# Crystalline-orbital MP2 with momentum conservation

Second-order Møller–Plesset theory (MP2) writes the correlation energy as a sum over two occupied and two virtual orbitals. In a crystal each of the four carries a wave vector, and translational symmetry ties these wave vectors together. This fixes the prefactor of the energy per cell, the number of amplitudes and the cost of solving for them. Answer each **Predict** question before reading on.

## 1. Premises and conventions

**Lattice.** A supercell of $N_k$ primitive cells, labelled by lattice vectors $\mathbf R$, has periodic (Born–von Kármán) boundary conditions. An allowed wave vector satisfies $e^{i\mathbf k\cdot\mathbf R_s}=1$ for every supercell translation $\mathbf R_s$. Wave vectors that differ by a reciprocal lattice vector $\mathbf G$ are identified. This leaves a mesh of $N_k$ points, closed under addition and subtraction modulo $\mathbf G$.

**Hamiltonian.** The Hamiltonian $\hat H$ is independent of spin and has a lattice-periodic one-electron part. The pair interaction $v(\mathbf x_1,\mathbf x_2)$ is real, symmetric and periodic over the supercell in each argument, and its orbital integrals are finite. Moving both electrons by one lattice vector leaves it unchanged:

$$v(\mathbf x_1+\mathbf R,\mathbf x_2+\mathbf R)=v(\mathbf x_1,\mathbf x_2).$$

**Reference.** The reference $\Phi_0$ is a closed-shell restricted Hartree–Fock determinant with the periodicity of the lattice. Its Fock operator commutes with lattice translations, so its canonical orbitals can be chosen as Bloch functions,

$$\psi_p(\mathbf x+\mathbf R)=e^{i\mathbf k_p\cdot\mathbf R}\,\psi_p(\mathbf x),$$

with energies $\varepsilon_p$. The label $p=(n_p,\mathbf k_p)$ combines a band index and a wave vector. At each mesh point there are $n_o$ doubly occupied bands and $n_v$ virtual bands. Every virtual level lies at least $E_g>0$ above every occupied level.

**Notation.** The labels $i,j$ are occupied, $a,b,c,d$ are virtual and $p,q,r,s$ are general. The $\psi_p$ are normalised over the supercell, and

$$\langle pq|rs\rangle=\int\!\!\int\psi_p^*(\mathbf x_1)\psi_q^*(\mathbf x_2)\,v(\mathbf x_1,\mathbf x_2)\,\psi_r(\mathbf x_1)\psi_s(\mathbf x_2)\,d\mathbf x_1d\mathbf x_2,$$

with both integrals over the supercell. The definition gives $\langle pq|rs\rangle=\langle qp|sr\rangle=\langle rs|pq\rangle^*$.

## 2. Second order in the supercell

Let $\hat F$ be the sum of the Fock operators of all electrons, and write

$$\hat H(\lambda)=\hat F+\lambda(\hat H-\hat F).$$

Every determinant $\Phi_\mu$ of canonical orbitals is an eigenfunction of $\hat F$, with eigenvalue $E_\mu^{(0)}$ equal to the sum of its orbital energies. The gap makes $\Phi_0$ nondegenerate. Since $\hat F$ has no off-diagonal elements between determinants, Rayleigh–Schrödinger theory gives the coefficient of $\lambda^2$ in the energy as

$$E^{(2)}=\sum_{\mu\ne0}\frac{|\langle\Phi_\mu|\hat H|\Phi_0\rangle|^2}{E_0^{(0)}-E_\mu^{(0)}}.$$

> **Predict.** Which excitation levels contribute to this sum?

Single excitations drop out by Brillouin's theorem, because their matrix element is an occupied–virtual element of the Fock matrix. Triple and higher excitations drop out by the Slater–Condon rules, because $\hat H$ acts on at most two electrons at a time. Double excitations remain. With capital letters for spin orbitals,

$$E^{(2)}=\frac14\sum_{IJAB}\frac{|\langle IJ|AB\rangle-\langle IJ|BA\rangle|^2}{D_{ij}^{ab}},\qquad D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b.$$

The factor $1/4$ compensates for counting each pair $IJ$ and each pair $AB$ in both orders.

Fix the four spatial orbitals and put $X=\langle ij|ab\rangle$ and $Y=\langle ij|ba\rangle$. The direct integral survives when $I,A$ have equal spins and $J,B$ have equal spins. The exchange integral survives when $I,B$ have equal spins and $J,A$ have equal spins.

> **Predict.** Of the sixteen spin assignments, how many contain $X$ alone, $Y$ alone, or both?

Two contain $X$ alone, two contain $Y$ alone, and the two with all spins parallel contain $X-Y$. The spin sum, with its factor $1/4$, is

$$\tfrac14\left(2|X|^2+2|Y|^2+2|X-Y|^2\right)=|X|^2+|Y|^2-\operatorname{Re}(XY^*).$$

The left side is nonnegative and $D_{ij}^{ab}\le-2E_g$, so $E^{(2)}\le0$.

Interchanging the summation labels $a$ and $b$ swaps $X$ with $Y$ and leaves the denominator unchanged. Under the sum, $|Y|^2$ can therefore be replaced by $|X|^2$, and $\operatorname{Re}(XY^*)$ by $XY^*$. With $X^*=\langle ab|ij\rangle$ and $Y^*=\langle ab|ji\rangle$,

$$E^{(2)}=\sum_{ijab}\frac{\langle ij|ab\rangle\left(2\langle ab|ij\rangle-\langle ab|ji\rangle\right)}{D_{ij}^{ab}}.\tag{1}$$

This is the energy of the whole supercell, and it contains four sums over the mesh.

## 3. What translation does to an integral

The density $|\psi_p|^2$ is lattice periodic, so each cell holds a fraction $1/N_k$ of the norm. Define cell-normalised orbitals by

$$\psi_p=N_k^{-1/2}\phi_p,\qquad\int_{\text{cell}}|\phi_p|^2\,d\mathbf x=1.$$

> **Predict.** Four orbitals supply a factor $N_k^{-2}$. Is that the final power of $N_k$ in $\langle pq|rs\rangle$?

Split the first integration into cells by writing $\mathbf x_1=\mathbf y_1+\mathbf R$, with $\mathbf y_1$ in the home cell. In each term shift the second electron by the same vector, $\mathbf x_2=\mathbf y_2+\mathbf R$. The integrand is periodic over the supercell, so $\mathbf y_2$ still runs over the supercell. The interaction is unchanged, and each orbital supplies its Bloch phase:

$$\langle pq|rs\rangle=\frac{V_{pq,rs}}{N_k^2}\sum_{\mathbf R}e^{i\mathbf K\cdot\mathbf R},\qquad\mathbf K=\mathbf k_r+\mathbf k_s-\mathbf k_p-\mathbf k_q.$$

Here the cell-normalised integral is

$$V_{pq,rs}=\int_{\text{cell}}d\mathbf y_1\int_{\text{supercell}}d\mathbf y_2\;\phi_p^*(\mathbf y_1)\phi_q^*(\mathbf y_2)\,v(\mathbf y_1,\mathbf y_2)\,\phi_r(\mathbf y_1)\phi_s(\mathbf y_2).\tag{2}$$

Call the lattice sum $L(\mathbf K)$. Because $\mathbf K$ is an allowed wave vector, replacing $\mathbf R$ by $\mathbf R+\mathbf R'$ permutes the terms of this sum. Hence

$$L(\mathbf K)=e^{i\mathbf K\cdot\mathbf R'}L(\mathbf K)\quad\text{for every lattice vector }\mathbf R'.$$

Either $L$ vanishes, or $e^{i\mathbf K\cdot\mathbf R'}=1$ for all $\mathbf R'$. The second case defines a reciprocal lattice vector, and then all $N_k$ terms equal one. Let $\Lambda(\mathbf K)$ be 1 when $\mathbf K$ is a reciprocal lattice vector and 0 otherwise. Then

$$\langle pq|rs\rangle=\frac1{N_k}\,\Lambda(\mathbf k_r+\mathbf k_s-\mathbf k_p-\mathbf k_q)\,V_{pq,rs}.\tag{3}$$

The sum over cells has cancelled one power of $N_k$. An integral vanishes unless crystal momentum is conserved modulo $\mathbf G$, and a surviving integral carries the factor $1/N_k$.

## 4. The energy per cell

> **Predict.** Insert (3) into (1) and divide by the number of cells. How many wave-vector sums remain, and what power of $N_k$ stands in front?

Given $\mathbf k_i$, $\mathbf k_j$ and $\mathbf k_a$, closure of the mesh provides one and only one mesh point with

$$\mathbf k_b=\mathbf k_i+\mathbf k_j-\mathbf k_a\pmod{\mathbf G}.\tag{4}$$

When all four vectors are taken in the first Brillouin zone, terms that need $\mathbf G\ne0$ are called umklapp terms. Equation (3) admits them on the same footing as those with $\mathbf G=0$.

The exchange integral $\langle ab|ji\rangle$ obeys the same condition, since the condition is symmetric in $\mathbf k_i$ and $\mathbf k_j$. Three sums remain. The two integrals give $N_k^{-2}$, and dividing by the number of cells gives one more factor $N_k^{-1}$. The energy per cell, $e^{(2)}=E^{(2)}/N_k$, is

$$\boxed{e^{(2)}=\frac1{N_k^3}\sum_{\mathbf k_i\mathbf k_j\mathbf k_a}\;\sum_{n_in_jn_an_b}\frac{V_{ij,ab}\left(2V_{ab,ij}-V_{ab,ji}\right)}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}}\tag{5}$$

with $\mathbf k_b$ fixed by (4). Each orbital appears once with and once without complex conjugation in every product, so its arbitrary phase cancels. Equation (5) holds on any finite mesh under the premises of Section 1.

> **Predict.** The number of terms grows as $N_k^3$. What keeps $e^{(2)}$ finite?

Add the premise that $E_g$ and a bound $|V_{pq,rs}|\le V_{\max}$ can be chosen independently of $N_k$. By (2), such a bound exists when $|\phi_p|$ and $\int|v|\,d\mathbf y_2$ are bounded independently of $N_k$. Each numerator is then at most $3V_{\max}^2$ in magnitude and each denominator at least $2E_g$. There are $n_o^2n_v^2N_k^3$ terms, so

$$|e^{(2)}|\le\frac{3\,n_o^2n_v^2\,V_{\max}^2}{2E_g}.$$

The prefactor cancels the growth in the number of terms. If the summand also converges uniformly to a continuous function as the mesh is refined in every direction, (5) converges as a Riemann sum. Each $N_k^{-1}\sum_{\mathbf k}$ then becomes an average over the Brillouin zone.

## 5. Storage and cost

The first-order coefficient of the excitation $i\!\uparrow\,\to a\!\uparrow$, $j\!\downarrow\,\to b\!\downarrow$ is

$$T_{ij}^{ab}=\frac{\langle ab|ij\rangle}{D_{ij}^{ab}}=\frac1{N_k}\,\Lambda(\mathbf k_i+\mathbf k_j-\mathbf k_a-\mathbf k_b)\,\tau_{ij}^{ab},\qquad\tau_{ij}^{ab}=\frac{V_{ab,ij}}{D_{ij}^{ab}}.$$

The parallel-spin coefficient is $T_{ij}^{ab}-T_{ij}^{ba}$ and needs no separate storage. The doubles array therefore has $n_o^2n_v^2N_k^3$ entries. With the integrals given, evaluating (5) takes a number of operations of the same order.

Coupled cluster with singles and doubles (CCSD) uses the wavefunction $e^{\hat T}\Phi_0$ with $\hat T=\hat T_1+\hat T_2$. Its equations set the projections of $e^{-\hat T}\hat He^{\hat T}\Phi_0$ on single and double excitations to zero. By the connected-cluster expansion, each term contains one Hamiltonian tensor, either a Fock matrix or an integral. Every amplitude in the term shares at least one summed index with that tensor, and amplitudes share none with each other.

> **Predict.** Do the CCSD amplitudes keep the momentum rule?

Call a tensor conserving if it vanishes unless the total wave vector created equals the total annihilated, modulo $\mathbf G$. A summed index is created in one factor and annihilated in the other, so its wave vector cancels when the two conditions are added. A contraction of conserving tensors is thus conserving, and division by orbital-energy differences preserves this property.

Iteration from the first-order amplitudes therefore keeps the rule at every step. The singles are diagonal in $\mathbf k$, and the storage of $\hat T_2$ stays proportional to $N_k^3$.

> **Predict.** The doubles equation contains the ladder term $\sum_{cd}\langle ab|cd\rangle T_{ij}^{cd}$, with six wave vectors. How many are free?

Three of the four external wave vectors are free. Choosing $\mathbf k_c$ then fixes $\mathbf k_d=\mathbf k_i+\mathbf k_j-\mathbf k_c$ modulo $\mathbf G$. With $\tau$ now denoting $N_k$ times the current amplitude, a conserving set of external labels gives

$$\sum_{cd}\langle ab|cd\rangle T_{ij}^{cd}=\frac1{N_k^2}\sum_{\mathbf k_c}\sum_{n_cn_d}V_{ab,cd}\,\tau_{ij}^{cd}.$$

Four wave vectors are free, and direct evaluation takes $n_o^2n_v^4N_k^4$ multiplications.

To see that no other term needs a higher power, contract two tensors at a time and use the fact that a finished term has at most four open indices.

1. Absorb the singles into the Hamiltonian tensor first. A singles amplitude has two indices and shares at least one, so the number of indices does not rise.
2. If one doubles amplitude remains, it shares at least two indices with a four-index tensor, or at least one with a two-index tensor.
3. If two doubles amplitudes remain, all four indices of the Hamiltonian tensor must be summed, split as $2+2$ or $3+1$. Contracting first an amplitude with the larger or equal share gives an intermediate with four or two indices.
4. Three doubles amplitudes would leave at least eight indices open, so they do not occur.

Every step thus involves at most six distinct labels. A step with six has two independent momentum conditions, and a step with fewer has at least one. At most four wave vectors are free in either case. At fixed $n_o$ and $n_v$, with the integrals given,

$$\boxed{\text{storage of }\hat T_2\propto N_k^3,\qquad\text{cost of one CCSD iteration}\propto N_k^4.}$$

The same supercell treated without the momentum rule has $N_k^4$ combinations of wave vectors in the amplitudes and $N_k^6$ in the ladder term.

## 6. The half-filled ionic Hubbard chain

Take a ring of $2N_k$ sites with one electron per site on average and

$$\hat H=-t\sum_{l\sigma}\left(\hat c_{l\sigma}^\dagger\hat c_{l+1,\sigma}+\text{h.c.}\right)-\Delta\sum_l(-1)^l\hat n_l+U\sum_l\hat n_{l\uparrow}\hat n_{l\downarrow}.$$

Let $t>0$, $U>0$ and $\Delta>U/2$. A cell holds an even site A with energy $-\Delta$, followed by an odd site B with energy $+\Delta$. The cell length is the unit of length, so the mesh is $k=2\pi n/N_k$ with $n=0,\dots,N_k-1$. Integrals over position become sums over sites, and $v$ equals $U$ for two electrons on the same site and zero otherwise. For $N_k=1$ both bonds join the same pair of sites.

### The reference

Write the site occupations as $1+m$ on A and $1-m$ on B.

> **Predict.** Does the mean field increase or decrease the energy difference between the sites?

An electron feels $U$ times the opposite-spin occupation of its site, which is $U(1\pm m)/2$. For $m>0$ this raises A more than B and reduces the staggered potential to $\bar\Delta=\Delta-Um/2$. Site A couples to B in its own cell and in the preceding cell, so the Fock matrix is

$$f(k)=\frac U2\,\mathbb 1+\begin{pmatrix}-\bar\Delta&-t(1+e^{-ik})\\-t(1+e^{ik})&\bar\Delta\end{pmatrix}.$$

Its eigenvalues are $U/2\mp E_k$, with

$$E_k=\sqrt{\bar\Delta^2+4t^2\cos^2(k/2)}.$$

Half filling occupies the lower band, so $n_o=n_v=1$. For $\bar\Delta>0$ define

$$\theta_k=\arctan\frac{2t\cos(k/2)}{\bar\Delta},\qquad u_k=\cos\frac{\theta_k}2,\qquad w_k=\sin\frac{\theta_k}2.$$

Using $1+e^{\pm ik}=2\cos(k/2)\,e^{\pm ik/2}$, multiplication by $f(k)$ confirms the cell-normalised eigenvectors, written as their A and B components:

$$\phi_k^{\text{occ}}=\begin{pmatrix}u_k\\e^{ik/2}w_k\end{pmatrix},\qquad\phi_k^{\text{vir}}=\begin{pmatrix}-w_k\\e^{ik/2}u_k\end{pmatrix}.$$

The occupation of A is the mesh average of $2u_k^2=1+\bar\Delta/E_k$. Self-consistency therefore requires

$$\bar\Delta+\frac U{2N_k}\sum_k\frac{\bar\Delta}{E_k}=\Delta.\tag{6}$$

For $\bar\Delta>0$ the left side increases strictly and lies between $\bar\Delta$ and $\bar\Delta+U/2$. There is thus one positive root, and it satisfies $\bar\Delta\ge\Delta-U/2$. The gap is at least $2\Delta-U$ on every mesh, as the premises require.

### The integrals

With an on-site interaction, (2) reduces to a sum over the two sites of the home cell. Abbreviating $u_{k_i}$ as $u_i$, and likewise for the other quantities,

$$V_{ij,ab}=U\left[u_iu_jw_aw_b+e^{i(k_a+k_b-k_i-k_j)/2}\,w_iw_ju_au_b\right].$$

> **Predict.** What happens to the phase factor in an umklapp term?

A mismatch of $2\pi$ makes it $-1$, which changes the relative sign of the two sites. This sign can be absorbed into the choice of $k_b$. Under $k\to k+2\pi$, both $w_k$ and $e^{ik/2}$ change sign while $u_k$ and $E_k$ stay the same. The virtual orbital merely changes its overall sign, which cancels in (5). We may therefore take $k_b=k_i+k_j-k_a$ without folding it back into the zone, and the phase factor is then 1.

The integral is symmetric in $i$ and $j$, so $2V_{ab,ij}-V_{ab,ji}=V_{ij,ab}^*$. The constant $U/2$ cancels in the denominator, and (5) becomes

$$e^{(2)}=-\frac{U^2}{N_k^3}\sum_{k_ik_jk_a}\frac{\left(u_iu_jw_aw_b+w_iw_ju_au_b\right)^2}{E_i+E_j+E_a+E_b},\qquad k_b=k_i+k_j-k_a.\tag{7}$$

> **Predict.** Evaluate (7) by hand for $N_k=1$.

All wave vectors are zero. The bracket is $2u_0^2w_0^2=\tfrac12\sin^2\theta_0=2t^2/E_0^2$ and the denominator is $4E_0$, where $E_0=\sqrt{\bar\Delta^2+4t^2}$. Hence $e^{(2)}=-U^2t^4/E_0^5$.

### Numerical illustration

Assume the model parameters $t$ = 1 eV, $\Delta$ = 2 eV and $U$ = 3 eV. Solving (6) on each mesh and inserting the root into (7) gives these values for the model.

| $N_k$ | $\bar\Delta$ (eV) | $E^{(2)}$ of the ring (meV) | $e^{(2)}$ per cell (meV) |
|---|---|---|---|
| 1 | 1.219 | -127.6 | -127.64 |
| 2 | 0.9329 | -102.7 | -51.34 |
| 3 | 1.046 | -241.1 | -80.35 |
| 4 | 1.017 | -286.2 | -71.54 |
| 6 | 1.024 | -441.1 | -73.51 |
| 8 | 1.025 | -589.9 | -73.74 |

Two rows can be checked without using wave vectors. For $N_k=2$, diagonalise $\hat H(\lambda)$ among all determinants with two electrons of each spin on four sites. The $\lambda^2$ coefficient of the lowest eigenvalue, taken by a central difference with step 0.001, is -51.34 meV per cell. For $N_k=3$, evaluating (1) in the site basis of the six-site ring gives -80.35 meV per cell.

On the three-point mesh, taken as $k=0,\pm2\pi/3$, there are 8 umklapp terms among the 27 terms of (7). They supply 1.6 percent of the energy.

How many cells does the ring need before its second-order energy grows in proportion to $N_k$? The plot shows $E^{(2)}$ and $e^{(2)}$ from (7) against $N_k$ for $t$ = 1 eV, $\Delta$ = 2 eV and $U$ = 3 eV, with lines for a constant energy per cell equal to the eight-cell value. The energy per cell oscillates on the smallest meshes but is within about 3 percent of that value by four cells, and from there on the ring's energy closely follows the straight line.

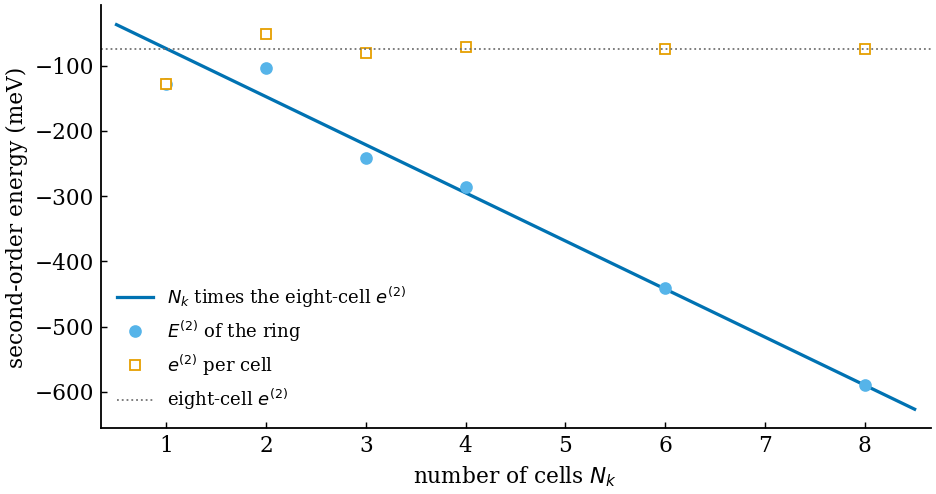

Going from six to eight cells changes the magnitude of the ring's second-order energy by 33.7 percent, while the energy per cell changes by 0.31 percent. On the eight-point mesh, the 512 momentum-conserving terms out of 4096 combinations of wave vectors give an MP2 correlation energy of -73.74 meV per cell.